# Pressure loss in an ultrapure-water loop with uniform take-off

A distribution pipe receives the flow $Q_0$ at its inlet, gives off water evenly along its length, and returns the remainder $fQ_0$ at its outlet. Its frictional loss, divided by the loss of the same pipe carrying $Q_0$ throughout, is

$$
\Phi=\frac{1-f^{\,3-m}}{(3-m)(1-f)},\qquad 0\le f<1 .
$$

Here $m$ describes how the friction factor depends on the Reynolds number. The derivation below also gives the form of $\Phi$ for an idle plant, where $f$ is close to 1.

## Premises and conventions

1. The pipe has length $L$ and constant inner diameter $D$. The coordinate $x$ runs from the inlet, $x=0$, to the outlet, $x=L$.
2. The flow is steady. The liquid has constant density $\rho$ and constant viscosity $\eta$.
3. The take-off per unit length, $q$, is the same at every $x$. It is treated as continuous.
4. The velocity profile is taken as flat when kinetic energy is counted, so the velocity is $v=4Q/(\pi D^2)$.
5. Water leaving through a take-off carries the same mechanical energy per volume as the water passing that point in the pipe. Branches cause no further dissipation in the main pipe.
6. The local friction is that of a pipe without take-off carrying the local flow. The friction factor $\lambda$ follows Darcy's convention and a power law,
$$
\lambda=C\,\mathrm{Re}^{-m},\qquad \mathrm{Re}=\frac{\rho vD}{\eta},\qquad 0\le m\le 1,
$$
with the same $C$ and $m$ along the whole pipe.

The case $m=0$ is a constant friction factor. The case $m=1$ gives friction proportional to the flow, as in laminar pipe flow.

## Step 1: the flow along the pipe

Conservation of volume in a slice of length $dx$ gives

$$
\frac{dQ}{dx}=-q .
$$

Since $q$ is constant, $Q(x)=Q_0-qx$. The outlet condition $Q(L)=fQ_0$ fixes $q=(1-f)Q_0/L$. With $\xi=x/L$,

$$
Q=Q_0\,u(\xi),\qquad u(\xi)=1-(1-f)\xi .
$$

The relative flow $u$ falls linearly from 1 to $f$.

## Step 2: what friction does to the pressure

Let $P=p+\tfrac12\rho v^2+\rho gz$ be the total pressure, that is, the mechanical energy per volume, with static pressure $p$, gravitational acceleration $g$ and height $z$. Let $G$ be the energy dissipated per volume of liquid and per length of pipe.

The slice receives the power $PQ$ from upstream. It passes on $PQ+d(PQ)$, loses $Pq\,dx$ through the take-off and dissipates $GQ\,dx$. The balance is therefore

$$
\frac{d(PQ)}{dx}=-Pq-GQ .
$$

The product rule and $dQ/dx=-q$ turn the left side into $Q\,dP/dx-Pq$. The terms $-Pq$ cancel, and division by $Q>0$ leaves

$$
\frac{dP}{dx}=-G .
$$

Thus the take-off affects the total pressure through the local value of $G$. The frictional loss of the pipe is

$$
\Delta P=P(0)-P(L)=\int_0^L G\,dx .
$$

If $f=0$, the flow vanishes at the outlet itself. The balance then holds for every $x<L$, and $P(L)$ is the limit as $x\to L$.

## Step 3: friction as a power of the flow

Darcy's law for the local flow reads

$$
G=\lambda\,\frac{\rho v^2}{2D}.
$$

Insert $v=4Q/(\pi D^2)$ and $\mathrm{Re}=4\rho Q/(\pi\eta D)$:

$$
G=C\left(\frac{4\rho Q}{\pi\eta D}\right)^{-m}\frac{\rho}{2D}\left(\frac{4Q}{\pi D^2}\right)^2
=\frac{8C\rho}{\pi^2D^5}\left(\frac{\pi\eta D}{4\rho}\right)^{m}Q^{\,2-m}.
$$

The factor in front of $Q^{2-m}$ is constant along the pipe because $D$, $\rho$, $\eta$, $C$ and $m$ are constant. If $G_0$ denotes the value at the inlet flow $Q_0$, then

$$
G=G_0\,u^{\,2-m}.
$$

## Step 4: integration

With constant flow $Q_0$ the loss would be $\Delta P_0=G_0L$. With take-off it is

$$
\Delta P=G_0L\int_0^1\left[1-(1-f)\xi\right]^{2-m}d\xi .
$$

For $f<1$, change the variable from $\xi$ to $u$. Since $du=-(1-f)\,d\xi$, and the limits $\xi=0,1$ become $u=1,f$,

$$
\frac{\Delta P}{\Delta P_0}
=\frac{1}{1-f}\int_f^1u^{\,2-m}\,du
=\frac{1-f^{\,3-m}}{(3-m)(1-f)}=\Phi .
$$

The power rule applies because $3-m>0$.

Stopping the integral at $\xi$ gives the loss between the inlet and any point of the pipe:

$$
P(0)-P(\xi L)=\Delta P_0\,\frac{1-u(\xi)^{3-m}}{(3-m)(1-f)} .
$$

## Step 5: the end cases

**No return, $f=0$.** The ratio becomes $\Phi=1/(3-m)$. It equals 1/3 for $m=0$, 4/11 for $m=1/4$ and 1/2 for $m=1$. This case uses the power law down to zero flow, as premise 6 states.

**Full return, $f=1$.** The closed formula has the form 0/0, but the integral in step 4 has the integrand 1. Hence $\Phi=1$, which is also the limit of the formula as $f\to1$.

## Step 6: nearly all the flow returned

Write $\delta=1-f$ for the fraction taken off and $n=2-m$ for the friction exponent. For $0<\delta<1$ the binomial series gives

$$
(1-\delta\xi)^n=1-n\delta\xi+\frac{n(n-1)}{2}\delta^2\xi^2+O(\delta^3).
$$

Integration over $\xi$ from 0 to 1 replaces $\xi$ by 1/2 and $\xi^2$ by 1/3:

$$
\Phi=1-\frac{n\delta}{2}+\frac{n(n-1)}{6}\delta^2+O(\delta^3).
$$

The factor 1/2 in the linear term can be derived separately. The flow $\delta Q_0\,d\xi$ removed at $\xi$ is missing from the downstream fraction $1-\xi$ of the pipe. To first order it lowers the relative loss by $n\delta(1-\xi)\,d\xi$. The sum over all take-offs is

$$
\int_0^1n\delta(1-\xi)\,d\xi=\frac{n\delta}{2}.
$$

If the whole take-off were at the inlet, the reduction would be $n\delta$ to first order. If it were at the outlet, the reduction would be zero. Uniform take-off lies midway between these two values.

### Using the mean flow

The mean of $u$ over the pipe is $(1+f)/2=1-\delta/2$. A calculation with this constant mean flow gives the ratio

$$
\Phi_{\mathrm{mean}}=\left(1-\frac{\delta}{2}\right)^n
=1-\frac{n\delta}{2}+\frac{n(n-1)}{8}\delta^2+O(\delta^3).
$$

Subtraction from the series for $\Phi$ gives

$$
\Phi-\Phi_{\mathrm{mean}}=\frac{n(n-1)}{24}\delta^2+O(\delta^3).
$$

The mean flow therefore reproduces the term linear in $\delta$. Since $u^n$ is convex for $n\ge1$, Jensen's inequality gives $\Phi\ge\Phi_{\mathrm{mean}}$ for every $f$ between 0 and 1. The mean-flow calculation does not overestimate the frictional loss.

The three expressions for the loss ratio merge as $f$ approaches 1, and towards small $f$ the linear form falls much further below $\Phi$ than the mean-flow ratio does. The curves show $\Phi$, $\Phi_{\mathrm{mean}}$ and $1-n\delta/2$ against the returned fraction, with the assumed exponent $m$ = 0.25 held fixed.

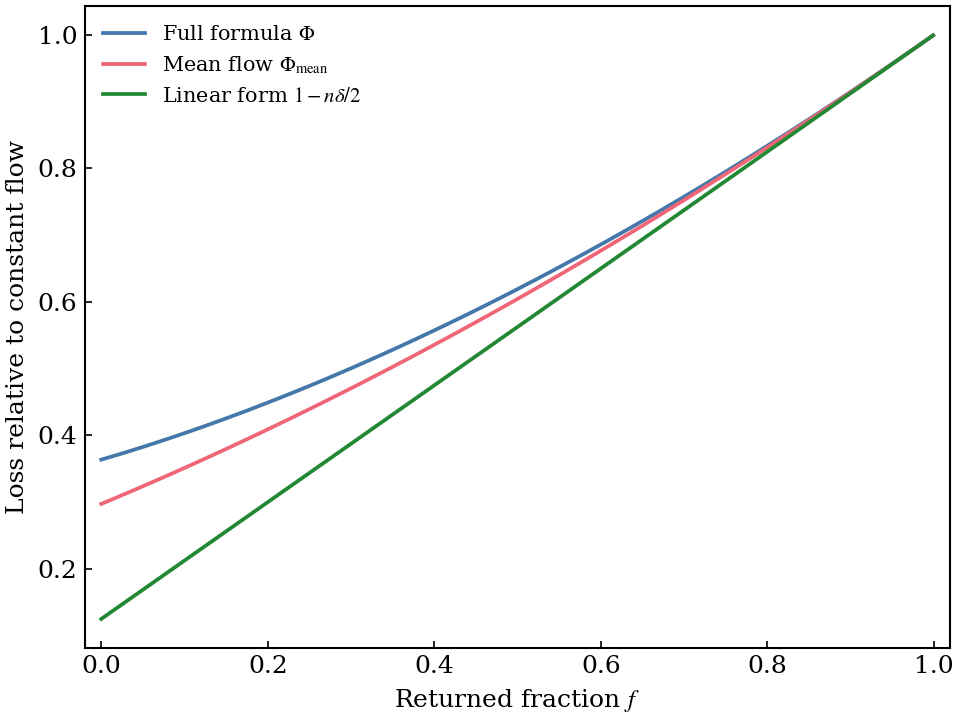

## Step 7: from frictional loss to static pressure

A gauge at the wall reads $p$, whereas friction lowers $P$. If inlet and outlet are at the same height, the definition of $P$ gives

$$
p(0)-p(L)=\Delta P-\frac{\rho}{2}\left[v(0)^2-v(L)^2\right]
=\Phi\,\Delta P_0-\frac{\rho v_0^2}{2}(1-f^2),
$$

where $v_0=v(0)$. The last term is the static pressure recovered as the water slows down. It vanishes for $f=1$.

## Numerical illustration: an idle plant

Take a model loop with length 200 m, inner diameter 50 mm and inlet flow 0.003 m³/s. The plant is idle, and the returned fraction is $f$ = 0.95. Inlet and outlet are at the same height.

The model liquid has an assumed density of 1000 kg/m³ and an assumed viscosity of 0.001 kg/(m s). The friction law has the assumed parameters $C$ = 0.316 and $m$ = 0.25, and it is applied within an assumed range of Reynolds numbers from 4000 to 100000.

**Check the flow range.** The inlet velocity is $v_0$ = 1.53 m/s. The Reynolds number falls from 7.64 × 10⁴ at the inlet to 7.26 × 10⁴ at the outlet. Both values lie within the assumed range, so one power law covers the pipe.

**Find the reference loss.** At the inlet $\lambda$ = 0.0190. Constant flow $Q_0$ would give

$$
\Delta P_0=\lambda_0\frac{L}{D}\frac{\rho v_0^2}{2},
$$

where $\lambda_0$ is the inlet value of $\lambda$. The result is 88.74 kPa.

**Apply the take-off ratio.** The three expressions for the ratio give:

| Expression | Ratio to constant flow |
|---|---|
| Full formula, $\Phi$ | 0.956799 |
| Linear form, $1-n\delta/2$ | 0.956250 |
| Mean flow, $\Phi_{\mathrm{mean}}$ | 0.956661 |

The full formula yields a frictional loss of 84.91 kPa, which is 3.83 kPa below the constant-flow value.

**Convert to static pressure.** The slowing water recovers 114 Pa. The static pressure therefore falls by 84.80 kPa between the inlet and the outlet of this model loop.